# Low-temperature limits of the binodal and spinodal of a regular solution

**Conventions.** A binary solution of Au and Ni has Ni mole fraction $x$. Both phases lie on one molar free-energy curve at fixed pressure. Relative to the pure components in the same crystal structure, the free energy of mixing is

$$\Delta G = RT\,g(x),\qquad g(x)=x\ln x+(1-x)\ln(1-x)+w\,x(1-x),\qquad w=\frac{\Omega}{RT}.$$

A positive interaction parameter $\Omega$ favours demixing. The model has no coherency-strain or magnetic term. The dilute branch of the binodal (the solvus) is $x_b$, that of the spinodal is $x_s$, and $x_0=e^{-w}$.

**Results.** For $w\to\infty$,

$$x_b=x_0\left[1+(2w-1)x_0+\dots\right],\qquad x_s=\frac{RT}{2\Omega}+\dots$$

If $\Omega=H-TS$ with constant $H>0$ and $S$, then for $T\to0$

$$x_b\simeq e^{S/R}\,e^{-H/(RT)},$$

and the low-temperature line of $\ln x_b$ against $1/T$ has slope $-H/R$ and intercept $S/R$.

The five problems below prove these statements and apply them to a model of Ni in Au at 600 K.

## Problem 1. The equation of the binodal

Show that a miscibility gap exists exactly when $w>2$, and that its phases have compositions $x_b$ and $1-x_b$, where $x_b$ is the single root in $0<x<1/2$ of

$$\ln\frac{x}{1-x}+w(1-2x)=0. \tag{1}$$

**Solution.** The first two derivatives are

$$g'(x)=\ln\frac{x}{1-x}+w(1-2x),\qquad g''(x)=\frac{1}{x(1-x)}-2w.$$

Since $x(1-x)\le 1/4$, the first term of $g''$ is at least 4. For $w\le2$ the curve is therefore convex, and no mixture of two phases lies below it.

For $w>2$, $g''$ has one zero $x_s$ in $(0,1/2)$. It is positive for $x<x_s$ and negative between $x_s$ and $1/2$. Thus $g'$ rises from $-\infty$ at $x\to0$ to a maximum at $x_s$, then falls to $g'(1/2)=0$. It is positive on $[x_s,1/2)$ and has one zero $x_b$ in $(0,x_s)$. Hence

$$x_b<x_s. \tag{2}$$

The curve falls up to $x_b$ and rises from there to $1/2$. Because $g(x)=g(1-x)$, its lowest points are $x_b$ and $1-x_b$. The horizontal line through them touches the curve at these two points and lies below it elsewhere. It is the common tangent, and its segment between the two points belongs to the convex hull.

The chemical potentials confirm this. For Ni,

$$\frac{\mu_{\rm Ni}-\mu^\circ_{\rm Ni}}{RT}=g+(1-x)g'=\ln x+w(1-x)^2 .$$

Equating its values at $x$ and $1-x$ gives equation (1). The condition for Au is the same equation, by the symmetry of $g$.

## Problem 2. The spinodal

Show that for $w>2$

$$x_s=\frac12\left(1-\sqrt{1-\frac2w}\right), \tag{3}$$

and that for $w\to\infty$

$$x_s=\frac1{2w}+\frac1{4w^2}+O(w^{-3}). \tag{4}$$

**Solution.** The condition $g''=0$ reads $x(1-x)=1/(2w)$. The smaller root of this quadratic equation is (3). With $\varepsilon=2/w$ and $\sqrt{1-\varepsilon}=1-\varepsilon/2-\varepsilon^2/8+O(\varepsilon^3)$,

$$x_s=\frac12\left(\frac{\varepsilon}{2}+\frac{\varepsilon^2}{8}\right)+O(\varepsilon^3)=\frac1{2w}+\frac1{4w^2}+O(w^{-3}).$$

The first term is $RT/(2\Omega)$. For constant $\Omega$ the spinodal therefore reaches the pure-Au axis linearly in $T$.

## Problem 3. The dilute binodal

Show that for $w\to\infty$

$$x_b=x_0\left[1+(2w-1)x_0+(6w^2-6w+1)x_0^2+O(w^3x_0^3)\right]. \tag{5}$$

**Solution.** Exponentiating (1) gives

$$x_b=x_0\,(1-x_b)\,e^{2wx_b}. \tag{6}$$

An expansion of the exponential requires $wx_b\to0$, which has to be shown first. By (2), $g''(x_b)>0$, so $2wx_b(1-x_b)<1$. With $1-x_b>1/2$ this yields $2wx_b<2$. Equation (6) then gives $x_b<e^2x_0$, and

$$wx_b<e^2\,w\,e^{-w}\to0 .$$

The right side of (6) may now be expanded:

$$\frac{x_b}{x_0}=1+(2w-1)x_b+(2w^2-2w)x_b^2+O(w^3x_b^3). \tag{7}$$

At lowest order $x_b=x_0$. Inserting this in the linear term gives $x_b=x_0[1+(2w-1)x_0+O(w^2x_0^2)]$. Inserting that result in (7) gives the coefficient of $x_0^2$ in the bracket,

$$(2w-1)^2+2w^2-2w=6w^2-6w+1,$$

which proves (5).

The leading terms of (4) and (5) give $x_b/x_s\simeq2w\,e^{-w}\to0$. The binodal thus closes on the axis exponentially, while the spinodal does so as $1/w$. Between them $g''>0$, although $g$ lies above the common tangent: the solution is stable against small composition fluctuations and unstable against separation into the two equilibrium phases.

## Problem 4. Excess entropy from the solvus

Let $\Omega=H-TS$ with constants $H>0$ and $S>-2R$. Show that:

1. the gap closes at $T_c=H/(2R+S)$;
2. $S$ is the partial molar excess entropy of Ni at infinite dilution;
3. below $T_c$ the solvus obeys

$$\ln x_b=\frac SR-\frac{H}{RT}+\delta,\qquad \delta=\ln(1-x_b)+2wx_b, \tag{8}$$

with $\delta\to0$ for $T\to0$;

4. the ordinate

$$Y=\frac{1}{1-2x_b}\ln\frac{x_b}{1-x_b}=\frac SR-\frac H{RT} \tag{9}$$

is a straight line in $1/T$ at all temperatures below $T_c$.

**Solution.** *Part 1.* Here $w=H/(RT)-S/R$ decreases with rising $T$. By Problem 1 the gap closes at $w=2$, that is, at $H=T_c(2R+S)$.

*Part 2.* The excess free energy is $(H-TS)x(1-x)$. Its negative temperature derivative is the excess entropy $S^E=Sx(1-x)$. The partial molar quantity of Ni is

$$S^E+(1-x)\frac{dS^E}{dx}=S(1-x)^2\to S\qquad(x\to0).$$

*Part 3.* The logarithm of (6) is $\ln x_b=-w+\ln(1-x_b)+2wx_b$. Inserting $w$ gives (8). As $T\to0$, $w\to\infty$. Problem 3 showed that $x_b$ and $wx_b$ then vanish, and so does $\delta$. Hence $x_b\simeq e^{S/R}e^{-H/(RT)}$.

*Part 4.* Dividing (1) by $1-2x_b$ gives $Y=-w$, which is (9).

**The intercept from two temperatures.** A line $\ln x=A+B/T$ through the solvus points at $T_1<T_2$ has the intercept

$$A=\frac{T_2\ln x_2-T_1\ln x_1}{T_2-T_1}=\frac SR+\frac{T_2\delta_2-T_1\delta_1}{T_2-T_1}. \tag{10}$$

If both temperatures go to zero at a fixed ratio $T_1/T_2$, the last term vanishes and $RA\to S$. At finite temperatures $RA$ is an apparent entropy $S_{\rm app}$. Replacing $\ln x$ by $Y$ in (10) removes the $\delta$ terms and returns $S$ itself.

The spinodal is found at fixed $T$, so (3) holds with $\Omega$ taken at that temperature. Its low-temperature form is $x_s=RT/(2H)+O(T^2)$; the entropy does not enter the leading term.

## Problem 5. Ni in Au at 600 K

Take a model Au–Ni solution with assumed parameters $H=$ 25 kJ/mol and $S=$ 5 J/(mol K). Find:

1. the solvus and spinodal compositions at 600 K;
2. the state of a solution with $x=$ 0.05;
3. the apparent entropy obtained from solvus points at 500 K and 600 K, and from points at 250 K and 300 K.

All results belong to this model.

**Solution.** *Part 1.* The critical temperature is $T_c=$ 1160 K. At 600 K, $\Omega=$ 22 kJ/mol and $w=$ 4.41. The solvus composition follows from successive truncations of (5) and from the root of (1):

- one term, $x_0$: 0.01216
- two terms: 0.01331
- three terms: 0.01347
- root of (1): 0.01351

Each added term brings the sum closer to the root. The excess entropy multiplies the leading solubility by $e^{S/R}=$ 1.82.

For the spinodal, $RT/(2\Omega)=$ 0.113. The two terms of (4) give 0.126, and the closed form (3) gives 0.130.

How do the binodal and the spinodal approach the pure-Au axis on cooling, and how closely do their leading terms follow them? The plot shows $x_b$ and $x_s$ with the leading terms $x_0$ and $RT/(2\Omega)$ against temperature, for fixed $H=$ 25 kJ/mol and $S=$ 5 J/(mol K). On the logarithmic scale the binodal falls far more steeply than the spinodal, and each leading term lies below its full curve but draws closer to it as the temperature falls.

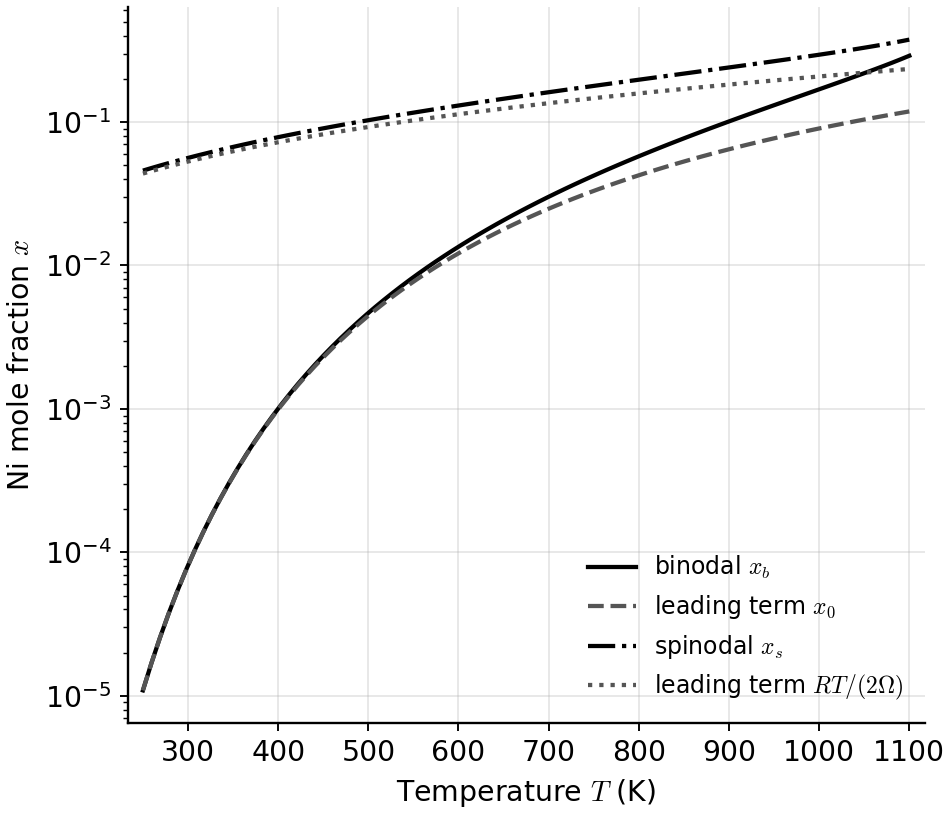

*Part 2.* The composition $x=$ 0.05 lies between $x_b$ and $x_s$, so the solution is metastable. In equilibrium it separates into an Au-rich phase with $x_b$ and a Ni-rich phase with $1-x_b$. The lever rule gives the mole fraction of the Ni-rich phase,

$$f=\frac{x-x_b}{1-2x_b}=\text{0.0375}.$$

Because the common tangent is horizontal, the separation lowers the free energy by $RT[g(x)-g(x_b)]=$ 119 J per mole of atoms.

*Part 3.* With the roots of (1) at each temperature, equation (10) gives:

| Temperatures (K) | $S_{\rm app}$ from $\ln x_b$, J/(mol K) | $S$ from $Y$, J/(mol K) |
|---|---|---|
| 500 and 600 | 8.36 | 5 |
| 250 and 300 | 5.06 | 5 |

The plot of $\ln x_b$ overestimates the entropy for both pairs, and the colder pair comes closer to the assumed $S$. The difference is the $\delta$ term of (10): at 600 K, $\delta=$ 0.106, and the extrapolation to $1/T=0$ enlarges its effect on the intercept. The ordinate $Y$ recovers the assumed entropy from either pair.